# Surface depletion depth of vacancies during rapid cooling

A silicon wafer leaves a high-temperature anneal with a uniform vacancy concentration $C_b$. As it cools, vacancies escape through the surface and leave a depleted layer behind. Six problems lead to the profile of that layer, its depth and its dependence on the cooling rate. At each pause, cover the solution and commit to an answer first.

**Conventions and premises.** Depth $x\ge 0$ is measured inward from the surface, $T$ is absolute temperature, $k$ is Boltzmann's constant and $C_V(x,t)$ is the vacancy concentration. The wafer has one temperature throughout at each instant, and it cools linearly from $T_0$:

$$T(t)=T_0-qt,\qquad q>0 .$$

The vacancy diffusivity is $D_V(T)=D_0\,e^{-E/kT}$. Vacancies diffuse freely, with no sources, traps or recombination in the bulk. Problems 1 to 5 treat the wafer as a half-space. Problems 1 to 4 hold the surface concentration at zero from the start of cooling; Problem 5 replaces this premise by a surface in equilibrium.

## Problem 1: Remove the changing diffusivity

During cooling the diffusion equation has a time-dependent coefficient:

$$\frac{\partial C_V}{\partial t}=D_V(T(t))\,\frac{\partial^2 C_V}{\partial x^2}.$$

Find a new time variable in which the coefficient disappears.

**Pause and predict.** The coefficient depends on time but not on position. What unit should the new variable have if the equation is to contain no coefficient at all?

### Solution

Define

$$\tau(t)=\int_0^t D_V(T(t'))\,dt' .$$

Then $d\tau/dt=D_V$, and the chain rule gives

$$\frac{\partial C_V}{\partial t}=D_V\frac{\partial C_V}{\partial \tau}.$$

Dividing the diffusion equation by $D_V>0$ leaves

$$\frac{\partial C_V}{\partial \tau}=\frac{\partial^2 C_V}{\partial x^2}.$$

The variable $\tau$ is an area. It acts as a clock that runs fast while the wafer is hot and slows as it cools. The temperature history enters the zero-surface problem through the final reading of this clock.

## Problem 2: Find the profile

Solve the equation in $\tau$ with $C_V=C_b$ at $\tau=0$ for $x>0$, and $C_V=0$ at $x=0$ for $\tau>0$.

**Pause and predict.** Neither condition contains a length. Which combination of $x$ and $\tau$ can the ratio $C_V/C_b$ depend on?

### Solution

The dimensionless combination is $x/\sqrt\tau$, up to a numerical factor. Put

$$C_V=C_b\,g(\eta),\qquad \eta=\frac{x}{2\sqrt\tau}.$$

The two derivatives are

$$\frac{\partial g}{\partial\tau}=-\frac{\eta}{2\tau}\,g',\qquad \frac{\partial^2 g}{\partial x^2}=\frac{1}{4\tau}\,g''.$$

Setting them equal gives $g''+2\eta g'=0$, so $g'=A\,e^{-\eta^2}$. The surface condition is $g(0)=0$. The initial condition is $g(\infty)=1$, because $\eta\to\infty$ when $\tau\to0$ at fixed $x>0$. These fix $A=2/\sqrt\pi$, and

$$C_V=C_b\,\operatorname{erf}\!\left(\frac{x}{2\sqrt\tau}\right),\qquad \operatorname{erf}(\eta)=\frac{2}{\sqrt\pi}\int_0^\eta e^{-s^2}ds .$$

Call the final clock reading $L^2$. The profile at the end of cooling is then

$$\boxed{C_V(x)=C_b\,\operatorname{erf}\!\left(\frac{x}{2L}\right)}$$

What remains is to calculate $L$.

## Problem 3: Read the clock after a linear ramp

Find $L^2$ for a ramp continued until the diffusivity has vanished, $T\to0$. Then simplify the result for $kT_0\ll E$.

**Pause and predict.** Near the start of the ramp, by how many kelvins must the wafer cool before $D_V$ falls by a factor of $e$? Multiply $D_V(T_0)$ by the corresponding time to estimate $L^2$.

### Solution

Since $dt=-dT/q$,

$$L^2=\frac1q\int_0^{T_0}D_0\,e^{-E/kT}\,dT .$$

Write $z=E/kT_0$ and $y=T/T_0$. Taking out $D_V(T_0)=D_0e^{-z}$ gives

$$L^2=\frac{D_V(T_0)\,kT_0^2}{Eq}\,\Phi(z),\qquad \Phi(z)=z\int_0^1 e^{-z(1/y-1)}\,dy .$$

To see how $\Phi$ behaves, substitute $v=z(1/y-1)$. This variable is zero at the start and grows as the wafer cools; in terms of temperature,

$$v=\frac Ek\left(\frac1T-\frac1{T_0}\right).$$

Since $y=(1+v/z)^{-1}$, the integral becomes

$$\Phi(z)=\int_0^\infty \frac{e^{-v}}{(1+v/z)^2}\,dv .$$

For $a>0$ we have $1-2a<(1+a)^{-2}<1$. Applying this with $a=v/z$ and integrating yields

$$1-\frac{2kT_0}{E}<\Phi<1 .$$

Hence $\Phi\to1$ when $kT_0/E\to0$, and

$$\boxed{L^2\simeq\frac{D_V(T_0)\,kT_0^2}{Eq}\qquad (kT_0\ll E)}$$

This matches the estimate in the prediction. Expanding $1/T$ about $T_0$ shows that $D_V$ first decays as $e^{-t/t_c}$ with $t_c=kT_0^2/(Eq)$. The corresponding temperature drop is $qt_c=kT_0^2/E$, and $L^2\simeq D_V(T_0)\,t_c$.

The bounds also tell us the direction of the error: the simplified formula overestimates $L$, because $\Phi<1$.

## Problem 4: Turn the profile into a depth

Let the denuded depth $x_d$ be the depth at which $C_V=fC_b$, with a fixed fraction $0<f<1$. Find $x_d$ and its dependence on $q$. Also find the number of vacancies lost per unit surface area.

**Pause and predict.** If the cooling rate is made four times larger, what happens to $x_d$? Does your answer require $kT_0\ll E$?

### Solution

The error function increases with its argument, so $fC_b$ is reached at one depth:

$$x_d=2L\,\operatorname{erf}^{-1}(f).$$

All shallower points have $C_V<fC_b$.

The rate enters $L^2$ through the prefactor $1/q$, while $\Phi$ depends on $E/kT_0$. At fixed $T_0$, $C_b$ and $f$, therefore,

$$\boxed{x_d\propto q^{-1/2}}$$

A fourfold rate halves the depth. This scaling does not need $kT_0\ll E$, since the full expression for $L^2$ has the same factor $1/q$.

The number lost per unit area is the area between the initial and final profiles:

$$N=\int_0^\infty (C_b-C_V)\,dx
=2LC_b\int_0^\infty \operatorname{erfc}(\eta)\,d\eta
=\frac{2LC_b}{\sqrt\pi},$$

where $\operatorname{erfc}=1-\operatorname{erf}$. The loss follows the same $q^{-1/2}$ law as the depth.

## Problem 5: Let the surface follow equilibrium

Suppose that the wafer starts in equilibrium at $T_0$, and that its surface stays in equilibrium during cooling. With vacancy formation energy $E_f$ and a constant prefactor, the surface concentration is

$$C_s(T)=C_b\exp\!\left[-\frac{E_f}{k}\left(\frac1T-\frac1{T_0}\right)\right].$$

It vanishes at the end of the ramp but starts at $C_b$. Find bounds on the final profile that show when the error-function result survives.

**Pause and predict.** The surface now empties gradually. Will the final concentration at a given depth be higher or lower than with a surface held at zero? Which energy ratio should control the difference?

### Solution

In the variable $v$ of Problem 3,

$$C_s=C_b\,e^{-pv},\qquad p=\frac{E_f}{E}.$$

Between $v$ and $v+dv$ the surface concentration drops by $C_b\,p\,e^{-pv}dv$. Each small drop sends a depletion profile into the crystal. That profile spreads for the clock reading still to come,

$$\tau_r(v)=\frac{D_V(T_0)kT_0^2}{Eq}\int_v^\infty\frac{e^{-w}}{(1+w/z)^2}\,dw .$$

The diffusion equation is linear, so the depletion profiles add. The weights $p\,e^{-pv}dv$ integrate to 1, which gives

$$C_V(x)=C_b\int_0^\infty p\,e^{-pv}\operatorname{erf}\!\left(\frac{x}{2\sqrt{\tau_r(v)}}\right)dv .$$

**Lower bound.** Since $\tau_r(v)\le\tau_r(0)=L^2$, each error function is at least $\operatorname{erf}(x/2L)$. The gradual surface therefore leaves a concentration at least as high as the zero surface does.

**Upper bound.** We need to know how quickly $\tau_r$ can fall. Differentiate it, then shift the integration variable by $w=v+s$:

$$\left(-\frac{d\ln\tau_r}{dv}\right)^{-1}
=\int_0^\infty\frac{e^{-s}\,ds}{\left[1+s/(z+v)\right]^2}
=\Phi(z+v)\ge\Phi(z).$$

The inequality holds because the integrand grows with $z+v$. Integrating the logarithmic derivative gives $\tau_r(v)\ge L^2e^{-v/\Phi}$, with $\Phi=\Phi(z)$.

For nonnegative arguments the error function is concave and starts at zero. Thus $\operatorname{erf}(\lambda a)\le\lambda\operatorname{erf}(a)$ for $\lambda\ge1$. Taking $a=x/2L$ and $\lambda=e^{v/2\Phi}$, we find

$$C_V(x)\le C_b\operatorname{erf}\!\left(\frac{x}{2L}\right)\int_0^\infty p\,e^{-pv+v/2\Phi}\,dv .$$

For $p>1/(2\Phi)$ the integral converges, and the two bounds combine to

$$\boxed{1\le\frac{C_V(x)}{C_b\operatorname{erf}(x/2L)}\le B,\qquad B=\left[1-\frac{E}{2\Phi E_f}\right]^{-1}}$$

for every $x>0$. The condition for recovering the error-function profile is $E\ll2\Phi E_f$: the surface must empty early, while most of the diffusion clock is still to run.

The denuded depth is bracketed as well:

$$2L\operatorname{erf}^{-1}(f/B)\le x_d\le2L\operatorname{erf}^{-1}(f).$$

Its upper end is the zero-surface depth from Problem 4.

## Problem 6: Cool the wafer

A wafer of thickness $H=$ 775 µm cools from 1200 °C at 100 K/s, and the ramp stops at $T_e=$ 300 K. Use a model vacancy with assumed parameters $D_0=$ 0.001 cm²/s, $E=$ 0.4 eV and $E_f=$ 4 eV. Take an assumed threshold fraction $f=$ 0.5. Calculate the denuded depth, then check the stopping temperature, the second surface and the surface condition.

**Pause and predict.** Work out $kT_0/E$ before using the simplified formula. Do the bounds of Problem 3 allow you to set $\Phi=1$ here?

### Solution

**Temperature and diffusivity.** The starting temperature is $T_0=$ (1200 + 273.15) K $=$ 1473.2 K. It gives $kT_0/E=$ 0.317 and $D_V(T_0)=$ 4.28 × 10⁻⁵ cm²/s.

The lower bound on $\Phi$ is $1-2kT_0/E=$ 0.365, which does not justify setting $\Phi=1$. Evaluating the integral gives $\Phi=$ 0.651.

**Diffusion length.** The two forms from Problem 3 give:

| Formula | $L$ (µm) |
|---|---|
| Simplified, $\Phi=1$ | 141 |
| With the calculated $\Phi$ | 114 |

The simplified form overestimates the length by 23.9 %. We continue with the second value.

**Profile and denuded depth.** With the surface held at zero, the profile is:

| Depth | Depth (µm) | $C_V/C_b$ |
|---|---|---|
| $L/2$ | 57.1 | 0.276 |
| $L$ | 114 | 0.520 |
| $2L$ | 228 | 0.843 |
| $4L$ | 457 | 0.995 |

Solving $\operatorname{erf}(x_d/2L)=f$ gives

$x_d=$ **109 µm**.

**Stopping temperature.** Stopping at $T_e$ removes the part of the clock integral beyond $v_e=z(T_0/T_e-1)$. The missing fraction of $L^2$ is smaller than $e^{-v_e}/\Phi$, because the denominator $(1+v/z)^2$ exceeds 1. This bound equals 6.84 × 10⁻⁶, so continuing the integral to $T=0$ leaves the printed depth unaffected at this precision.

**Second surface.** Let both faces be held at zero. Subtract $C_b\operatorname{erfc}[(H-x)/2\sqrt\tau]$ from the half-space solution. The result satisfies the diffusion equation, starts at $C_b$ inside the wafer and is not positive at either face. By the maximum principle it lies below the true two-sided solution, which in turn lies below the half-space solution. At $x_d$ the second face therefore lowers $C_V/C_b$ by at most

$$\operatorname{erfc}\!\left(\frac{H-x_d}{2L}\right),$$

which equals 3.71 × 10⁻⁵. The half-space premise is adequate at this depth.

**Surface condition.** For a half-space whose surface follows equilibrium, Problem 5 gives $B=$ 1.08. The error-function profile then underestimates the concentration by a factor between 1 and $B$. The denuded depth lies between 99.3 µm and 109 µm.

**Cooling rate.** To double the depth at the same $T_0$, $C_b$ and $f$, the $q^{-1/2}$ law requires one quarter of the rate, 25 K/s. The zero-surface depth in the half-space model then becomes 218 µm.

Each curve crosses the threshold $f=$ 0.5 at twice the depth of the curve for a fourfold faster ramp. The plot shows the half-space profile $C_V/C_b=\operatorname{erf}(x/2L)$ with the surface held at zero, for cooling at 400, 100 and 25 K/s from the same 1200 °C, with $D_0=$ 0.001 cm²/s and $E=$ 0.4 eV. Slower cooling stretches the profile in depth without changing its form.

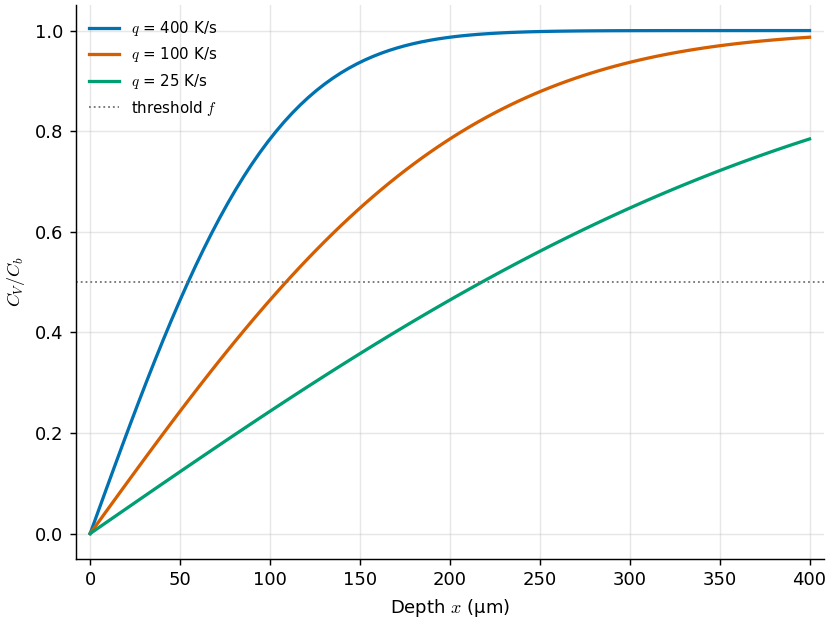

These lengths belong to the model vacancy, since they rest on its assumed $D_0$, $E$, $E_f$ and $f$. The route to them is general under the stated premises: integrate the diffusivity over the ramp to obtain $L^2$, insert $L$ in the error function, and read off the depth at the chosen concentration.